Dear colleague,

With the Vidberg–Serene continued fraction, (1) below, four exact Matsubara values suffice to continue a Lorentzian gap function to real frequencies without error, and three do not. I work this out by hand, so that you can compare it with the general statement about that fraction.

Frequencies are energies (ħ = 1). With k Boltzmann's constant and T the temperature, I put t = πkT and number the Matsubara points zⱼ = iωⱼ, ωⱼ = (2j − 1)t, from j = 1. Real frequencies are reached as z = ω + i0.

First the general statement. From n values uⱼ at the points zⱼ, form

Cₙ(z) = a₁/(1 + a₂(z − z₁)/(1 + a₃(z − z₂)/(1 + …))),   (1)

ending with the denominator 1 + aₙ(z − zₙ₋₁). The coefficients are aₘ = gₘ(zₘ), where g₁(zⱼ) = uⱼ and

gₘ(z) = [gₘ₋₁(zₘ₋₁) − gₘ₋₁(z)]/[(z − zₘ₋₁)gₘ₋₁(z)].   (2)

My premise is that no division by zero occurs in (2), or in (1) at the data points. Rearranged, (2) reads gₘ₋₁(z) = aₘ₋₁/[1 + (z − zₘ₋₁)gₘ(z)]. At z = zⱼ the factor z − zⱼ cuts the fraction off after aⱼ = gⱼ(zⱼ), and this relation folds what remains back to g₁(zⱼ). Hence Cₙ(zⱼ) = uⱼ.

The three-term recurrence for continued fractions gives Cₙ = Aₙ/Bₙ, with

Aₘ₊₁ = Aₘ + aₘ₊₁(z − zₘ)Aₘ₋₁,   (3)

the same rule for B, and A₀ = 0, A₁ = a₁, B₀ = B₁ = 1. By induction, the degrees of Aₙ and Bₙ are at most n/2 − 1 and n/2 for even n, and both at most (n − 1)/2 for odd n. Two things follow.

If both degrees reach their bounds, Cₙ decays as 1/z for even n and tends to a nonzero constant for odd n.

If the data come from a rational function P/Q whose degrees lie within the bounds, then AₙQ − BₙP has degree at most n − 1 and n zeros. It vanishes identically, so the recovery is exact.

Now the model. Take the gap function Δ(iωⱼ) = Δ₀Ω²/(Ω² + ωⱼ²), with amplitude Δ₀ and Einstein energy Ω. Writing K = Δ₀Ω², its rational continuation is

Δ(z) = K/(Ω² − z²).

Its two poles at ±Ω need a quadratic denominator, so n = 4 is the smallest candidate. With D = Ω² − z₁² = Ω² + t², repeated use of (2) gives

g₂(z) = −(z + z₁)/D,
g₃(z) = −1/(z + z₁),
g₄(z) = 1/(z₁ + z₃),
g₅(z) = 0.

At the Matsubara points, therefore,

a₁ = K/D,  a₂ = −4it/D,  a₃ = i/(6t),  a₄ = −i/(6t).   (4)

Two and three points give

C₂(z) = K/(Ω² − 3t² − 4itz),

C₃(z) = K(z − 9it)/[(Ω² − 23t²)z − 3it(3Ω² − 5t²)].

As the general rule says, C₂ decays as iK/(4tz), and C₃ tends to the constant K/(Ω² − 23t²). The exception is Ω² = 23t², where the denominator of C₃ loses its degree and C₃ grows linearly. For Ω² > 23t², C₃ has a pole in the upper half plane, where Δ(z) has none.

For four points, (3) gives

A₄ = a₁[1 + a₃(z − z₂) + a₄(z − z₃)],
B₄ = A₄/a₁ + a₂(z − z₁)[1 + a₄(z − z₃)].

The coefficient of 1/z at large z is a₁(a₃ + a₄)/(a₂a₄). In our model a₃ + a₄ = 0, so the numerator falls short of its degree bound. Inserting (4) leaves A₄ = 2a₁/3 and B₄ = 2(Ω² − z²)/(3D), that is

C₄(z) = K/(Ω² − z²) = Δ(z).

The recovery is exact, and the decay is 1/z² although n is even. A fifth point gives a₅ = 0 and C₅ = C₄. A sixth would put 0/0 into (2), so you stop where g₅ vanishes.

For numbers, take the assumed model parameters Δ₀ = 1.5 meV and Ω = 10 meV at T = 4 K, so that t = 1.083 meV. The four data are 1.4826, 1.3568, 1.1599 and 0.95263 meV. Running (2) on the unrounded values gives

a₁ = 1.483 meV,
a₂ = −i × 0.04281 meV⁻¹,
a₃ = −a₄ = i × 0.1539 meV⁻¹,

in agreement with (4). On the real axis, with complex values written as (real part, imaginary part) and all values in meV, I find:

At ω = 5 meV: C₂ = (1.480, 0.332), C₃ = (1.597, 0.175), C₄ = 2.000, Δ = 2.000.

At ω = 20 meV: C₂ = (0.861, 0.773), C₃ = (1.897, 0.240), C₄ = -0.500, Δ = -0.500.

Both C₂ and C₃ pass through their data, yet they produce an imaginary part that Δ lacks here and miss its negative sign at the higher frequency. C₃ tends to 2.05 meV and has its spurious pole at z = i × 13.1 meV.

Only the four-point curve follows the exact parabola Δ₀/Δ = 1 − ω²/Ω² through zero at ω = Ω, while the two- and three-point curves stay positive and miss the pole altogether. I plot the real part of the reciprocal Δ₀/Cₙ against real frequency, so that the pole of Δ appears as a zero crossing, with Δ₀ = 1.5 meV, Ω = 10 meV and T = 4 K held fixed. The curves for C₄ and Δ lie on top of each other.

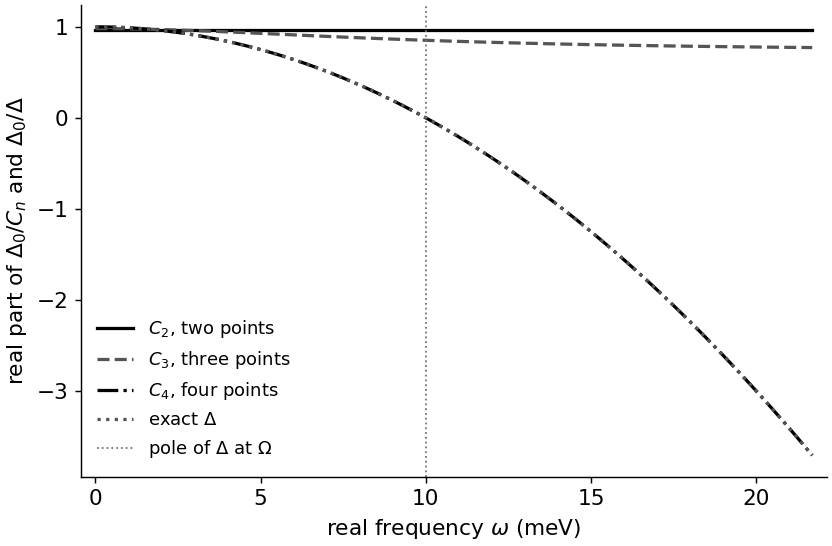

Finally, suppose your fourth value carries a relative error ε, so that u₄ becomes (1 + ε)u₄. The four-point fraction is then

F(z) = KL(z)/[(Ω² − z²)L(z) + λ(z − z₁)(z − z₂)(z − z₃)],

L(z) = 1 + λ(z − z₄),  λ = −iε(Ω² + 49t²)/[48(1 + ε)t³].

To verify this, note that the cubic terms in the denominator cancel and that F takes the four prescribed values; the recovery argument then identifies it with (1). Provided ε ≠ 0 and 1 + 2itλ ≠ 0, F behaves at large z as −Kλ/[(1 + 2itλ)z], so such an error restores the 1/z decay of the general rule. For ε = 0.001, the relative deviation |Δ/F − 1| is 7.9 times ε at ω = 5 meV and 74 times ε at ω = 20 meV.